# The second-order exceptional point of a gain-loss dimer

Two parallel single-mode waveguides on a chip exchange light at a rate $\kappa>0$. Guide 1 amplifies its field amplitude at the rate $\gamma\ge 0$, and guide 2 attenuates its amplitude at the same rate. All rates are per unit length, and the model is linear, so gain and loss do not depend on the light intensity.

The fields carry the common factor $e^{i(\beta_0 z-\omega t)}$. Their envelopes $\psi=(a,b)^T$ obey

$$i\frac{d\psi}{dz}=H\psi,\qquad H=\begin{pmatrix} i\gamma&\kappa\\ \kappa&-i\gamma\end{pmatrix}.$$

A mode $\psi\propto e^{-iEz}$ has the propagation constant $\beta_0-E$. It grows along $z$ if $\operatorname{Im}E>0$. The optical power is $|a|^2+|b|^2$ in suitable units.

## Problem 1: Two regimes

Find the eigenvalues of $H$. Light enters guide 1 with unit amplitude. How do the two amplitudes evolve?

**Solution.** The trace of $H$ is zero and its determinant is $\gamma^2-\kappa^2$. The characteristic equation is therefore $E^2=\kappa^2-\gamma^2$, and

$$E_\pm=\pm\sqrt{\kappa^2-\gamma^2}.$$

For $\gamma<\kappa$ both eigenvalues are real, and neither mode grows or decays. For $\gamma>\kappa$ they are imaginary, and one mode grows while the other decays.

By the Cayley-Hamilton theorem, $H^2=E^2\,\mathbb 1$ with $E=E_+$. The even and odd terms of the exponential series then sum to

$$e^{-iHz}=\cos(Ez)\,\mathbb 1-iH\,\frac{\sin(Ez)}{E}.$$

Acting on $(1,0)^T$, this gives

$$a(z)=\cos(Ez)+\frac{\gamma}{E}\sin(Ez),\qquad b(z)=-\frac{i\kappa}{E}\sin(Ez).$$

For $\gamma<\kappa$ the powers $|a|^2$ and $|b|^2$ repeat after the beat length $L_b=\pi/E$. This length diverges as $\gamma$ approaches $\kappa$ from below.

## Problem 2: One eigenvector is missing

Show that $H$ cannot be diagonalised at $\gamma=\kappa$. Find the power there for the same input.

**Solution.** At $\gamma=\kappa$ the matrix is

$$H_0=\kappa\begin{pmatrix} i&1\\1&-i\end{pmatrix},\qquad H_0^2=0.$$

Its double eigenvalue is $E=0$. A diagonalisable matrix with both eigenvalues zero would be the zero matrix, but $H_0\neq0$. Hence $H_0$ is defective. The equation $H_0R=0$ leaves one direction,

$$R=\begin{pmatrix}1\\-i\end{pmatrix}.$$

Two eigenvalues and their eigenvectors have merged: this is a second-order exceptional point.

Since $H_0^2=0$, the exponential series stops after its linear term:

$$e^{-iH_0z}=\mathbb 1-iH_0z.$$

The amplitudes are $a=1+\kappa z$ and $b=-i\kappa z$, so the total power is

$$|a|^2+|b|^2=1+2\kappa z+2\kappa^2z^2.$$

The power grows as a polynomial, although the eigenvalue has no imaginary part. The growth comes from the missing eigenvector.

## Problem 3: The square-root response

Add a small perturbation $\varepsilon V$ to $H_0$, where $V$ is a fixed dimensionless matrix and $\varepsilon>0$ is a rate. How far do the eigenvalues separate? Apply the answer to a detuning $V=\operatorname{diag}(1,-1)$.

**Solution.** The characteristic equation of $H_0+\varepsilon V$, after completing the square, is

$$\left(E-\frac{\varepsilon}{2}\operatorname{tr}V\right)^2=\varepsilon\,s+\varepsilon^2 q,$$

with

$$s=\operatorname{tr}(H_0V)=\kappa\,[\,i(V_{11}-V_{22})+V_{12}+V_{21}\,],$$

$$q=\tfrac14(V_{11}-V_{22})^2+V_{12}V_{21}.$$

The separation is

$$\Delta E=2\sqrt{\varepsilon s+\varepsilon^2q}.$$

If $s\neq0$, the first term dominates as $\varepsilon\to0$, and $\Delta E\simeq2\sqrt{\varepsilon s}$. If $s=0$, the separation is $2\varepsilon\sqrt q$, which is linear in $\varepsilon$ or zero. A shift common to both guides, $V=\mathbb 1$, has $s=q=0$ and separates nothing. The square root thus requires a perturbation with $s\ne0$.

For the detuning, write $\varepsilon=\delta$. Then $s=2i\kappa$ and $q=1$, so

$$E_\pm=\pm\sqrt{2i\kappa\delta+\delta^2},\qquad |\Delta E|=2\left(\delta^4+4\kappa^2\delta^2\right)^{1/4}.$$

To leading order $|\Delta E|\simeq2\sqrt{2\kappa\delta}$. Writing $E_+=p+iq'$ and separating real and imaginary parts of $E_+^2$ gives $p^2-q'^2=\delta^2$ and $pq'=\kappa\delta$. Together with $p^2+q'^2=|E_+|^2$ these yield

$$p=\sqrt{\frac{|E_+|^2+\delta^2}{2}},\qquad q'=\sqrt{\frac{|E_+|^2-\delta^2}{2}}.$$

A detuning therefore creates both a beat and a difference in growth.

How small must the detuning be for the square root to hold? The plot shows the full separation $|\Delta E|$ at $\gamma=\kappa$ against $\delta$, both in units of $\kappa$, together with the leading term $2\sqrt{2\kappa\delta}$ and the line $2\delta$. The full curve follows the square root well below $\delta=2\kappa$, where the two limiting lines cross, and approaches $2\delta$ well above it.

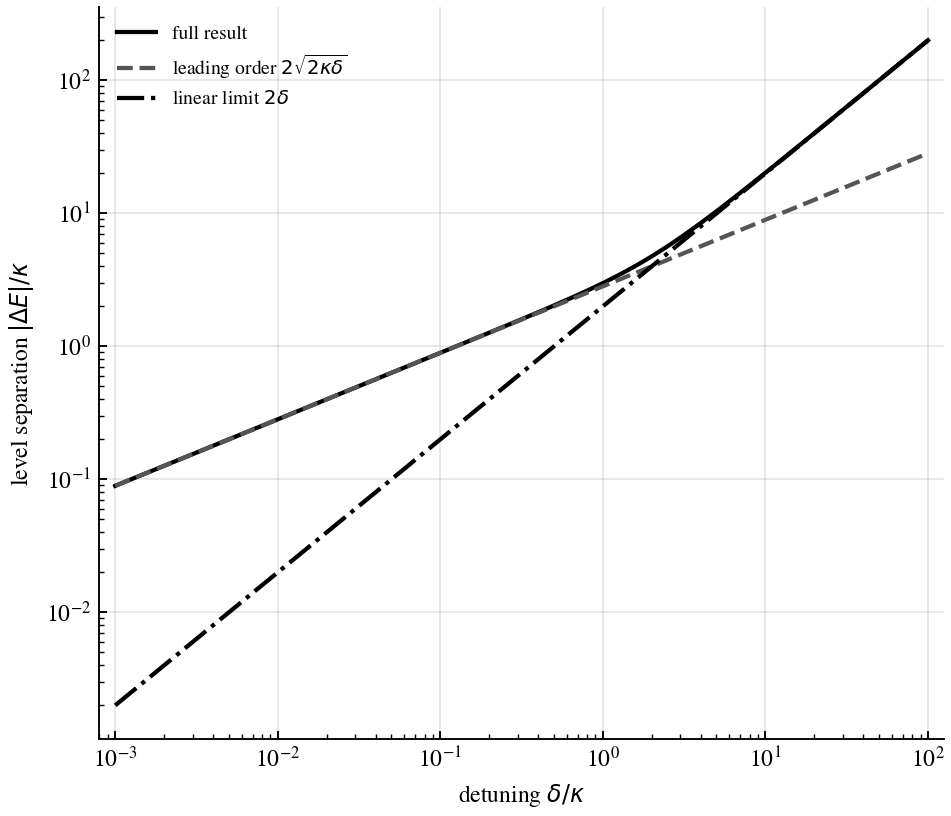

## Problem 4: One loop swaps the levels

Let both the detuning $\delta$ and the gain rate $\gamma$ vary, at fixed $\kappa$. Follow the eigenvalues continuously around a closed loop in the $(\delta,\gamma)$ plane. When do they change places?

**Solution.** Combine the two parameters into $w=\delta+i\gamma$. The matrix has diagonal entries $w$ and $-w$, so

$$E^2=\kappa^2+w^2=(w-i\kappa)(w+i\kappa).$$

There are two exceptional points, $w=i\kappa$ and $w=-i\kappa$. At the second one gain and loss have exchanged guides.

Take a circle around the first point, $w=i\kappa+\rho e^{i\varphi}$ with $0<\rho<2\kappa$. On it

$$E(\varphi)=\sqrt{\rho}\;e^{i\varphi/2}\sqrt{2i\kappa+\rho e^{i\varphi}}.$$

The number under the last root moves on a circle of radius $\rho$ centred at $2i\kappa$. This circle does not enclose zero, so the last root returns to its starting value. The factor $e^{i\varphi/2}$ changes sign when $\varphi$ advances by $2\pi$. Hence

$$E(\varphi+2\pi)=-E(\varphi).$$

One loop swaps $E_+$ and $E_-$, and a second loop restores them. A loop that encircles both exceptional points once collects two sign changes and swaps nothing.

Each point of the loop stands for a separate waveguide pair with parameters constant along $z$. The swap concerns the eigenvalues of this family of pairs.

## Problem 5: The Petermann factor

Let $R$ and $L$ be right and left eigenvectors, $HR=ER$ and $L^\dagger H=EL^\dagger$. The Petermann factor is

$$K=\frac{(L^\dagger L)(R^\dagger R)}{|L^\dagger R|^2}.$$

Calculate $K$ at zero detuning on both sides of the exceptional point. What does it say about sensitivity?

**Solution.** Since $H$ equals its transpose, $L^\dagger=R^T$ is a left eigenvector. For $\gamma<\kappa$ set $\gamma=\kappa\sin\theta$, so that $E_+=\kappa\cos\theta$. The first row of $HR=E_+R$ gives

$$R=\begin{pmatrix}1\\e^{-i\theta}\end{pmatrix}.$$

Both norms squared equal 2, and $L^\dagger R=1+e^{-2i\theta}$ has modulus $2\cos\theta$. Thus

$$K=\frac{4}{4\cos^2\theta}=\frac{1}{1-\gamma^2/\kappa^2}\qquad(\gamma<\kappa).$$

The other mode has $R=(1,-e^{i\theta})^T$ and the same $K$.

For $\gamma>\kappa$ set $\gamma=\kappa\cosh u$ with $u>0$. The growing mode has $R=(1,-ie^{-u})^T$, and

$$K=\left(\frac{1+e^{-2u}}{1-e^{-2u}}\right)^2=\frac{1}{1-\kappa^2/\gamma^2}\qquad(\gamma>\kappa).$$

Replacing $u$ by $-u$ gives the decaying mode and leaves $K$ unchanged. At $\gamma=\kappa$ the overlap $L^\dagger R$ vanishes, and $K$ diverges from both sides.

For the sensitivity, perturb $H$ by $\varepsilon V$ away from the exceptional point. Differentiating the eigenvalue equation and multiplying by $L^\dagger$ from the left gives

$$\left.\frac{dE}{d\varepsilon}\right|_{\varepsilon=0}=\frac{L^\dagger VR}{L^\dagger R}.$$

If the operator norm of $V$ is 1, the Cauchy-Schwarz inequality bounds the modulus of this derivative by $\sqrt K$. The choice $V=LR^\dagger/(\|L\|\,\|R\|)$ reaches the bound. So $\sqrt K$ is the largest linear response of a level to a perturbation of unit norm. Its divergence marks the place where the linear response gives way to the square root of Problem 3.

## Problem 6: A pumped waveguide pair on a chip

Consider a model pair of semiconductor waveguides, one with optical gain and one with equal loss. The coupling is assumed to be $\kappa=$ 10 cm$^{-1}$, and the vacuum wavelength is 1550 nm.

1. Find the beat length and the Petermann factor for assumed gain rates of 5, 8 and 9.9 cm$^{-1}$.
2. What power gain coefficient must guide 1 have, when isolated, to reach the exceptional point?
3. At that point, what does an assumed detuning $\delta=$ 0.1 cm$^{-1}$ do? Compare it with an equally large excess of $\gamma$ over $\kappa$.

**Solution.**

**Part 1.** With $E_+=\sqrt{\kappa^2-\gamma^2}$, $L_b=\pi/E_+$ and the first formula for $K$:

| $\gamma$ (cm$^{-1}$) | $E_+$ (cm$^{-1}$) | $L_b$ (mm) | $K$ |
|---|---|---|---|
| 5 | 8.66 | 3.63 | 1.33 |
| 8 | 6 | 5.24 | 2.78 |
| 9.9 | 1.41 | 22.3 | 50.3 |

From the second row to the third, the gain rate rises by a factor of 1.24 and $K$ by a factor of 18.1.

**Part 2.** In an isolated guide 1 the power grows as $e^{2\gamma z}$. The exceptional point $\gamma=\kappa$ therefore needs a power gain coefficient of $2\kappa=$ 20 cm$^{-1}$, and guide 2 needs an equal power loss coefficient.

**Part 3.** The real parts of the diagonal entries of $H$ differ by $2\delta$, and so, in magnitude, do the real parts of the propagation constants of the isolated guides. The corresponding difference in effective index is

$$|\Delta n|=\frac{\lambda}{2\pi}\,2\delta=\frac{\lambda\delta}{\pi},$$

which equals 4.93 × 10⁻⁶. At the exceptional point this detuning separates the levels by $|\Delta E|=$ 2.83 cm$^{-1}$. Without coupling, gain and loss the separation would be $2\delta=$ 0.200 cm$^{-1}$, smaller by a factor of 14.1. In the coupled pair without gain and loss, the separation $2\sqrt{\kappa^2+\delta^2}$ would change by 0.00100 cm$^{-1}$ from its value at zero detuning.

The upper level has the real part $p=$ 1.00 cm$^{-1}$ and the imaginary part $q'=$ 0.998 cm$^{-1}$. The power of this mode grows as $e^{2q'z}$.

Now keep the detuning at zero and let gain and loss both exceed $\kappa$ by the same amount $\delta$. Then

$$E^2=\kappa^2-(\kappa+\delta)^2=-\delta(2\kappa+\delta),$$

and $|\Delta E|=$ 2.84 cm$^{-1}$. This exceeds the separation caused by the detuning. An excess of 1 % in both gain and loss thus separates the levels farther than the index difference does.

The two causes differ in the phase of $E$. The gain excess makes both eigenvalues imaginary, so the modes do not beat. The detuning gives them different real parts, and their interference has the period $\pi/p=$ 31.3 mm. Of these two causes, the detuning is the one that produces a beat.